# Aharonov–Bohm scattering: how do I sum partial waves whose phase shifts never die off?

**Question**

A charged particle in a plane scatters from a thin line carrying magnetic flux $\alpha h/e$. Separating variables gives me Bessel functions of order $|m+\alpha|$, and hence phase shifts that do not tend to zero as $|m|\to\infty$. The terms of the partial-wave series then do not tend to zero either.

How does one get a cross section out of such a series, and what justifies the procedure? Are the total and transport cross sections finite? I would also like to see how the calculation carries over to surface waves passing the vortex above a drain, with numbers.

---

**Answer**

The series can be summed at every angle except the forward one. For wave number $k$ the results are

$$\delta_m=-\frac{\pi}{2}\left(|m+\alpha|-|m|\right),\qquad \frac{d\sigma}{d\theta}=\frac{\sin^2\pi\alpha}{2\pi k\sin^2(\theta/2)},\qquad \sigma_{\rm tr}=\frac{2}{k}\sin^2\pi\alpha ,$$

and the total cross section diverges unless $\alpha$ is an integer. I first obtain the amplitude with a convergence factor, and then prove it by summing the wave function at finite distance, where the series converges.

## 1. Premises and conventions

- **Particle.** A spinless, nonrelativistic particle of mass $M$ and charge $-e$, with $e>0$, moves in the plane with energy $E=\hbar^2k^2/2M$. The time factor is $e^{-iEt/\hbar}$.
- **Flux.** A line of zero radius at the origin carries the flux $\Phi=\alpha h/e$ along $+z$. I use the gauge $\mathbf A=\Phi\,\hat{\boldsymbol\theta}/2\pi r$, whose curl vanishes for $r>0$.
- **Core.** The wave function stays bounded as $r\to0$.
- **Geometry.** The beam travels along $+x$. The angle $\theta$ runs counterclockwise from the forward direction, with $0<\theta<2\pi$, so the beam arrives from $\theta=\pi$.

The kinetic momentum is $-i\hbar\nabla+e\mathbf A=-i\hbar(\nabla+i\mathbf a)$, where $\mathbf a=e\mathbf A/\hbar$. The Schrödinger equation becomes

$$(\nabla+i\mathbf a)^2\psi+k^2\psi=0,\qquad \mathbf a=\frac{\alpha}{r}\,\hat{\boldsymbol\theta},\tag{1}$$

and the probability current is

$$\mathbf j=\frac{\hbar}{M}\,\mathrm{Im}\left[\psi^*(\nabla+i\mathbf a)\psi\right].\tag{2}$$

The scattering amplitude $f$ is defined by the form of the solution at large $r$ and fixed $\theta$,

$$\psi\simeq\psi_{\rm inc}+f(\theta)\,\frac{e^{ikr}}{\sqrt r},\tag{3}$$

where $\psi_{\rm inc}$ has unit modulus and carries the uniform current $(\hbar k/M)\,\hat{\mathbf x}$. Since $\mathbf a$ has no radial component, the second term carries the radial current $(\hbar k/M)|f|^2/r$. Multiplying by the arc length $r\,d\theta$ and dividing by the incident current gives $d\sigma/d\theta=|f|^2$. A cross section in two dimensions is therefore a length.

## 2. Partial waves and phase shifts

In polar coordinates, (1) reads

$$\left[\partial_r^2+\frac1r\,\partial_r+\frac{1}{r^2}\,(\partial_\theta+i\alpha)^2+k^2\right]\psi=0 .$$

The wave function is single-valued, so it expands in $e^{im\theta}$ with integer $m$. On each such term, $(\partial_\theta+i\alpha)^2$ gives $-(m+\alpha)^2$. With $\rho=kr$, the radial function $u_m$ obeys Bessel's equation,

$$u_m''+\frac{u_m'}{\rho}+\left(1-\frac{\nu_m^2}{\rho^2}\right)u_m=0,\qquad \nu_m=|m+\alpha| .\tag{4}$$

Its solutions are $J_{\nu_m}$ and $Y_{\nu_m}$. The second is unbounded at the origin, so the core premise selects $J_{\nu_m}$. An impenetrable core of vanishing radius $R$ gives the same choice: the solution that vanishes at $r=R$ is $J_\nu(\rho)-[J_\nu(kR)/Y_\nu(kR)]\,Y_\nu(\rho)$, and the ratio in brackets tends to zero as $R\to0$ for every $\nu\ge0$.

At fixed order and large argument,

$$J_\nu(\rho)\simeq\sqrt{\frac{2}{\pi\rho}}\,\cos\left(\rho-\frac{\pi\nu}{2}-\frac{\pi}{4}\right).\tag{5}$$

Without flux the order is $|m|$. The phase shift is defined by writing the cosine as $\cos(\rho-\pi|m|/2-\pi/4+\delta_m)$, and comparison with (5) gives

$$\boxed{\delta_m=-\frac{\pi}{2}\left(|m+\alpha|-|m|\right)}\tag{6}$$

This does not depend on $k$. It equals $-\pi\alpha/2$ for all sufficiently large positive $m$ and $+\pi\alpha/2$ for all sufficiently large negative $m$, which is the behaviour you found.

Next I fix the coefficients in $\psi=\sum_m c_mJ_{\nu_m}(\rho)e^{im\theta}$. I require the incoming part of each partial wave to equal that of the plane wave

$$e^{i\rho\cos\theta}=\sum_{m=-\infty}^{\infty} i^{|m|}J_{|m|}(\rho)\,e^{im\theta}.$$

Section 4 confirms that this choice produces the incident current demanded in (3). By (5), the coefficient of $e^{-i(\rho-\pi/4)}/\sqrt{2\pi\rho}$ is $c_me^{i\pi\nu_m/2}$ in our solution and $i^{|m|}e^{i\pi|m|/2}=(-1)^m$ in the plane wave. Equating the two gives

$$\psi=\sum_{m=-\infty}^{\infty}(-1)^m\,e^{-i\pi\nu_m/2}\,J_{\nu_m}(\rho)\,e^{im\theta}.\tag{7}$$

At fixed $\rho$, the function $J_\nu(\rho)$ falls faster than any exponential in $\nu$. The series (7) therefore converges absolutely and uniformly in $\theta$, and the wave function is finite and continuous in every direction, including the forward one.

The coefficient of the outgoing wave $e^{i(\rho-\pi/4)}/\sqrt{2\pi\rho}$ is $1$ in each term of the plane wave. In (7) it is

$$S_m=(-1)^me^{-i\pi\nu_m}=e^{2i\delta_m}=\begin{cases}e^{-i\pi\alpha}, & m+\alpha\ge0,\\ e^{+i\pi\alpha}, & m+\alpha<0.\end{cases}\tag{8}$$

Each $S_m$ has unit modulus, so the line absorbs nothing. As a function of $m$, it is constant apart from a single step where $m+\alpha$ changes sign.

## 3. The amplitude from the phase shifts

Subtracting the plane wave from (7) term by term leaves outgoing waves. Comparison with (3) gives the formal series

$$f(\theta)=\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\sum_{m=-\infty}^{\infty}(S_m-1)\,e^{im\theta}.\tag{9}$$

To locate the step, write

$$\alpha=N+\gamma,\qquad N=\lfloor\alpha\rfloor,\qquad 0\le\gamma<1,$$

and put $m=n-N$. Then $m+\alpha=n+\gamma$, so the upper line of (8) applies for $n\ge0$ and the lower line for $n\le-1$.

Now insert a factor $q^{|n|}$ with $0<q<1$, which is Abel's summation method. The two halves become convergent geometric series, and the sum in (9) is replaced by

$$e^{-iN\theta}\left[\frac{e^{-i\pi\alpha}-1}{1-qe^{i\theta}}+\left(e^{i\pi\alpha}-1\right)\frac{qe^{-i\theta}}{1-qe^{-i\theta}}\right].$$

For $0<\theta<2\pi$ neither denominator vanishes as $q\to1$. In that limit the last fraction becomes $-1/(1-e^{i\theta})$, so the two terms $-1$ cancel. Using $1-e^{i\theta}=-2i\,e^{i\theta/2}\sin(\theta/2)$, what remains is

$$e^{-iN\theta}\,\frac{e^{-i\pi\alpha}-e^{i\pi\alpha}}{1-e^{i\theta}}=\frac{\sin\pi\alpha}{\sin(\theta/2)}\,e^{-i(N+1/2)\theta}.$$

The amplitude is therefore

$$f(\theta)=\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\;\frac{\sin\pi\alpha}{\sin(\theta/2)}\;e^{-i(N+1/2)\theta}.\tag{10}$$

This argument takes $r\to\infty$ inside an infinite sum. Equation (5) holds at fixed order, whereas at any finite $r$ the sum contains orders larger than $kr$. To justify (10), the two operations must be done in the opposite order.

## 4. Summing first and going to large distance afterwards

Take $0<\gamma<1$, so that every $\nu_m$ is positive; integer flux is treated in section 5. Schläfli's integral for the modified Bessel function, valid for $\mathrm{Re}\,z>0$, is

$$I_\nu(z)=\frac1\pi\int_0^\pi e^{z\cos\tau}\cos\nu\tau\,d\tau-\frac{\sin\pi\nu}{\pi}\int_0^\infty e^{-z\cosh s-\nu s}\,ds .$$

For $\nu>0$ the factor $e^{-\nu s}$ keeps the second integral absolutely convergent on the imaginary axis, so the formula extends by continuity to $z=-i\rho$. There $I_\nu(-i\rho)=e^{-i\pi\nu/2}J_\nu(\rho)$, which is the combination that appears in (7). The first integral is even in $\nu$, so in it $\nu_m$ can be replaced by $m+\alpha$:

$$e^{-i\pi\nu_m/2}J_{\nu_m}(\rho)=\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{-i\rho\cos\tau-i\alpha\tau}\,e^{-im\tau}\,d\tau-\frac{\sin\pi\nu_m}{\pi}\int_0^\infty e^{i\rho\cosh s-\nu_ms}\,ds .\tag{11}$$

Inserting (11) in (7) splits the wave function into two parts, $\psi=\psi_{\rm inc}+\psi_{\rm sc}$.

**The incident part.** The first term of (11) is the $m$th Fourier coefficient of the function $e^{-i\rho\cos\tau-i\alpha\tau}$ on $-\pi<\tau<\pi$. In (7) it is multiplied by $(-1)^me^{im\theta}=e^{im(\theta-\pi)}$. The sum is thus the Fourier series of that function at $\tau=\theta-\pi$. This is an interior point at which the function is smooth, so the series converges to its value:

$$\psi_{\rm inc}=e^{ikr\cos\theta}\,e^{-i\alpha(\theta-\pi)} .\tag{12}$$

The gradient of the extra phase is $-\mathbf a$, so $(\nabla+i\mathbf a)\psi_{\rm inc}=ik\,\hat{\mathbf x}\,\psi_{\rm inc}$. By (2), the current is $(\hbar k/M)\,\hat{\mathbf x}$, as required. The incident wave is a plane wave multiplied by an angle-dependent phase that persists at every distance.

**The scattered part.** In the second term of (11), the product $(-1)^m\sin\pi\nu_m$ equals $+\sin\pi\alpha$ for $n\ge0$ and $-\sin\pi\alpha$ for $n\le-1$. The sums under the integral are again geometric, and for $s>0$ they converge without any added factor:

$$\sum_{n\ge0}e^{-(n+\gamma)s}e^{in\theta}=\frac{e^{-\gamma s}}{1-e^{i\theta-s}},\qquad -\sum_{n\le-1}e^{(n+\gamma)s}e^{in\theta}=\frac{e^{\gamma s}}{1-e^{i\theta+s}} .$$

Each partial sum is bounded by twice the modulus of its limit. For $0<\theta<2\pi$ these limits are finite at $s=0$ and decay as $e^{-\gamma s}$ and $e^{-(1-\gamma)s}$. Dominated convergence then allows the sum and the integral to be exchanged.

The second expression is the first with $s\to-s$, so the two combine into one integral over the whole real line:

$$\psi_{\rm sc}=-\frac{\sin\pi\alpha}{\pi}\,e^{-iN\theta}\int_{-\infty}^{\infty}e^{i\rho\cosh s}\,\frac{e^{-\gamma s}}{1-e^{i\theta-s}}\,ds .\tag{13}$$

Equations (12) and (13) hold at every $r>0$.

**The far field.** For large $\rho$, apply the method of stationary phase to (13). The phase is stationary at $s=0$, where $\cosh s\simeq1+s^2/2$. The remaining factor has the value $1/(1-e^{i\theta})$ there, and the Fresnel integral is

$$\int_{-\infty}^{\infty}e^{i\rho s^2/2}\,ds=\sqrt{\frac{2\pi}{\rho}}\;e^{i\pi/4}.$$

With $1/(1-e^{i\theta})=ie^{-i\theta/2}/[2\sin(\theta/2)]$ and $-ie^{i\pi/4}=e^{-i\pi/4}$, this gives

$$\psi_{\rm sc}\simeq\frac{e^{-i\pi/4}}{\sqrt{2\pi k}}\;\frac{\sin\pi\alpha}{\sin(\theta/2)}\;e^{-i(N+1/2)\theta}\;\frac{e^{ikr}}{\sqrt r}.$$

The coefficient of $e^{ikr}/\sqrt r$ is (10), including its phase, which proves the result of the Abel sum.

The stationary region has a width of order $\rho^{-1/2}$, and the nearest poles of the integrand lie at $s=i\theta$ and $s=i(\theta-2\pi)$. Treating the remaining factor as constant requires these poles to lie well outside that region. The far-field form thus rests on the condition

$$\sqrt{kr}\,\sin(\theta/2)\gg1 .\tag{14}$$

## 5. The cross sections

**Differential cross section.** The squared modulus of (10) is

$$\boxed{\frac{d\sigma}{d\theta}=\frac{\sin^2\pi\alpha}{2\pi k\,\sin^2(\theta/2)},\qquad 0<\theta<2\pi}\tag{15}$$

It is symmetric about the beam axis, even in $\alpha$, and largest at half-integer $\alpha$.

**Periodicity.** Replacing $\alpha$ by $\alpha+1$ in (7) and relabelling $m+1\to m$ gives

$$\psi_{\alpha+1}=-e^{-i\theta}\,\psi_\alpha .$$

The factor is a single-valued phase whose gradient cancels the change in $\mathbf a$. The density and the current (2) are therefore periodic in $\alpha$ with period $1$, that is, periodic in the flux with period $h/e$. For integer $\alpha$, repeated use of this relation turns the plane wave at $\alpha=0$ into (12) with no scattered part. Equations (10) and (15) thus hold for integer flux as well.

**Total cross section.** Exclude a wedge of half-angle $\theta_0$ about the forward direction. An antiderivative of $1/\sin^2(\theta/2)$ is $-2\cot(\theta/2)$, so

$$\sigma(\theta_0)=\int_{\theta_0}^{2\pi-\theta_0}\frac{d\sigma}{d\theta}\,d\theta=\frac{2\sin^2\pi\alpha}{\pi k}\,\cot\frac{\theta_0}{2}.\tag{16}$$

For noninteger $\alpha$ this diverges as $1/\theta_0$ when $\theta_0\to0$. Changing any finite number of the $S_m$ adds a bounded function of $\theta$ to (9) and leaves the leading singularity unchanged. The divergence therefore comes from the partial waves of arbitrarily large $|m|$.

**Transport cross section.** A particle deflected through $\theta$ loses the fraction $1-\cos\theta$ of its forward momentum, and the transport cross section is defined with this weight. Since $1-\cos\theta=2\sin^2(\theta/2)$, the weight cancels the denominator of (15):

$$\boxed{\sigma_{\rm tr}=\int_0^{2\pi}(1-\cos\theta)\,\frac{d\sigma}{d\theta}\,d\theta=\frac{2}{k}\sin^2\pi\alpha}\tag{17}$$

The phase shifts give the same value directly. Write $1-\cos\theta=\tfrac12|1-e^{i\theta}|^2$. Multiplying the series in (9) by $1-e^{i\theta}$ turns its coefficients into the differences $S_m-S_{m-1}$, and Parseval's theorem gives

$$\sigma_{\rm tr}=\frac{1}{2k}\sum_m|S_m-S_{m-1}|^2=\frac2k\sum_m\sin^2(\delta_m-\delta_{m-1}).$$

By (8), every difference vanishes except the one at $m=-N$, which is $-2i\sin\pi\alpha$. That single term reproduces (17). The transport cross section is finite because it depends on differences between neighbouring $S_m$, which vanish at large $|m|$ although the phase shifts do not.

The plot below shows the cross section (15) integrated over all angles outside a forward wedge of half-angle $\theta_0$, with and without the weight $1-\cos\theta$. The unit is $k^{-1}\sin^2\pi\alpha$, so the same curves hold for every $k$ and every noninteger $\alpha$. As the wedge closes, the unweighted cross section (16) grows as $1/\theta_0$, while the weighted one levels off at the transport cross section (17).

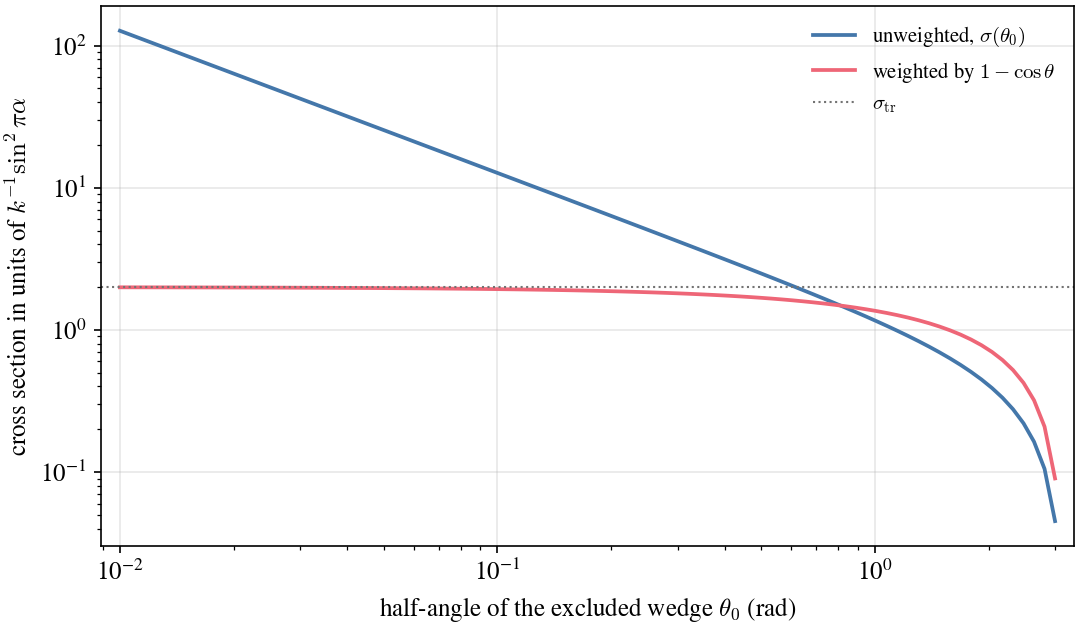

## 6. The wave on the forward axis

The incident wave (12) tends to $e^{ikr}e^{i\pi\alpha}$ as $\theta\to0$ and to $e^{ikr}e^{-i\pi\alpha}$ as $\theta\to2\pi$. Because the full wave (7) is continuous, the scattered part must cancel this jump.

For small $s$ and $\theta$, the denominator in (13) is $s-i\theta$. As $\theta\to0$ from above, the Sokhotski–Plemelj formula replaces $1/(s-i\theta)$ by a principal value plus $i\pi\delta(s)$. The delta function contributes $-i\sin\pi\alpha\;e^{ikr}$, which combines with $e^{ikr}e^{i\pi\alpha}$ to give $e^{ikr}\cos\pi\alpha$. Adding the contributions of $s$ and $-s$ in the principal value yields

$$\psi(r,0)=e^{ikr}\cos\pi\alpha-\frac{\sin\pi\alpha}{\pi}\int_0^\infty e^{i\rho\cosh s}\,\frac{\sinh[(\tfrac12-\gamma)s]}{\sinh(s/2)}\,ds .\tag{18}$$

Approaching from $\theta=2\pi$ reverses both the incident phase and the sign of the delta function, and gives the same result.

By stationary phase the integral in (18) falls as $\rho^{-1/2}$, so $|\psi|\to|\cos\pi\alpha|$ far downstream. At half-integer flux both terms vanish, and the forward axis is a nodal line. The infinity in (15) is thus compatible with a finite wave: by (14), at any finite distance there is a wedge of angular width of order $(kr)^{-1/2}$ to which the far-field form does not apply.

## 7. Surface waves on a drain vortex

Consider an inviscid, incompressible liquid without surface tension, on a flat bed, under gravity $g$. Assume irrotational flow outside the core and waves long enough for the shallow-water equations. For the horizontal velocity $\mathbf v$ and local depth $d$ these are

$$\partial_t\mathbf v+\nabla\left(\tfrac12v^2+gd\right)=0,\qquad \partial_td+\nabla\cdot(d\,\mathbf v)=0 .$$

Let $H$ be the depth far from the drain and $c=\sqrt{gH}$. A vortex with counterclockwise circulation $\Gamma$, draining a volume $Q$ per unit time, has the steady velocity

$$\mathbf U=\frac{\Gamma}{2\pi r}\,\hat{\boldsymbol\theta}-\frac{Q}{2\pi Hr}\,\hat{\mathbf r},$$

which has zero curl and zero divergence for $r>0$. The first shallow-water equation gives the steady depth $H(1-U^2/2c^2)$. To first order in $U/c$ the depth is therefore uniform, and I take it to be $H$.

Put $\mathbf v=\mathbf U+\nabla\phi$ and $d=H+\eta$, and linearise in the wave quantities $\phi$ and $\eta$:

$$(\partial_t+\mathbf U\cdot\nabla)\phi=-g\eta,\qquad (\partial_t+\mathbf U\cdot\nabla)\eta=-H\nabla^2\phi .$$

Eliminating $\eta$ gives $(\partial_t+\mathbf U\cdot\nabla)^2\phi=c^2\nabla^2\phi$. For a time factor $e^{-i\omega t}$, define $k=\omega/c$ and $\mathbf b=\omega\mathbf U/c^2$. Since $\nabla\cdot\mathbf b=0$, we have $(\nabla+i\mathbf b)^2=\nabla^2+2i\,\mathbf b\cdot\nabla-b^2$, and the wave equation becomes

$$(\nabla+i\mathbf b)^2\phi+k^2\phi=\frac{1}{c^2}\left[(\mathbf U\cdot\nabla)^2-k^2U^2\right]\phi .\tag{19}$$

The right-hand side is of second order in $U/c$. **The model used from here on sets it to zero and treats the core as a point at which $\phi$ stays bounded.** The vector $\mathbf b$ is

$$\mathbf b=\frac{\alpha\,\hat{\boldsymbol\theta}-\beta\,\hat{\mathbf r}}{r},\qquad \alpha=\frac{\omega\Gamma}{2\pi c^2},\qquad \beta=\frac{\omega Q}{2\pi Hc^2}.\tag{20}$$

Its radial part is a gradient. The substitution $\phi=(kr)^{i\beta}\psi$ removes it, because $(\partial_r-i\beta/r)\phi=(kr)^{i\beta}\partial_r\psi$, and leaves equation (1) for $\psi$. The circulation takes the place of the flux, and in this model the drainage contributes a phase factor that drops out of the cross sections.

Far from the vortex $\eta\simeq i\omega\phi/g$, so $|\psi|$ is the wave height relative to the incident height. The energy flux is proportional to $|\eta|^2$. Hence (15) is the scattered power per radian divided by the incident power per unit length of crest.

By (12), the phases on the two sides of the downstream wedge differ by $2\pi\alpha$. With $\lambda=2\pi/k$, the crests there are offset by $\alpha\lambda=\Gamma/c$, whatever the frequency. They lag on the side where the wave has run against the current.

The expansion parameter follows from (20):

$$\frac{U^2}{c^2}=\frac{\alpha^2+\beta^2}{(kr)^2}.\tag{21}$$

It equals $1$ at the radius $r_c=\sqrt{\alpha^2+\beta^2}/k$. At the turning point $kr=\nu_m$ of (4) it is $(\alpha^2+\beta^2)/(m+\alpha)^2$. This tends to zero for the large $|m|$ that produce the forward singularity, but is at least $1$ for $m=0$. The phase shift of that partial wave thus rests on the model's premises about the core and the second-order terms.

## 8. Numerical illustration

Take a model basin with these assumed parameters: depth $H$ = 2 cm, gravity $g$ = 9.8 m/s², circulation $\Gamma$ = 200 cm²/s, drainage $Q$ = 100 cm³/s and wave frequency $\omega/2\pi$ = 1 Hz. All the following values belong to this model.

The wave speed is 44.3 cm/s and the wavelength is 44.3 cm, so $kH$ = 0.284. Equation (20) gives $\alpha$ = 0.102 and $\beta$ = 0.0255. The radius $r_c$ is 0.741 cm. Among the partial waves with $m\ne0$, the turning-point value of (21) is largest for $m=-1$, where it is 0.0137.

By (6), the phase shift is $-\pi\alpha/2$ for $m\ge0$ and $+\pi\alpha/2$ for $m\le-1$, with magnitude 0.160 rad. The downstream crests are offset by 4.52 cm.

The table gives the cross section (15) and the height of the scattered wave at $r$ = 3 m, where $kr$ = 42.6. The height is a percentage of the incident height. It is computed once from the far-field amplitude, as $|f|/\sqrt r$, and once as $|\psi_{\rm sc}|$ from the integral (13).

| $\theta$ | $d\sigma/d\theta$ (mm/rad) | Height, far field (%) | Height, integral (%) |
|---|---|---|---|
| $\pi/4$ | 7.60 | 5.03 | 5.07 |
| $\pi/2$ | 2.23 | 2.72 | 2.74 |
| $\pi$ | 1.11 | 1.93 | 1.93 |

The two heights agree within 2 percent at each angle. On the forward axis, where (15) is infinite, equation (18) gives a total height of 0.938 times the incident one at this distance. Its limit far downstream is $|\cos\pi\alpha|$ = 0.949.

By (16), the cross section outside a forward wedge is 8.90 cm for $\theta_0$ = 0.1 rad and 89.1 cm for $\theta_0$ = 0.01 rad, and it grows without bound as the wedge closes. The transport cross section (17), which includes all angles, is $\sigma_{\rm tr}$ = **1.40 cm**.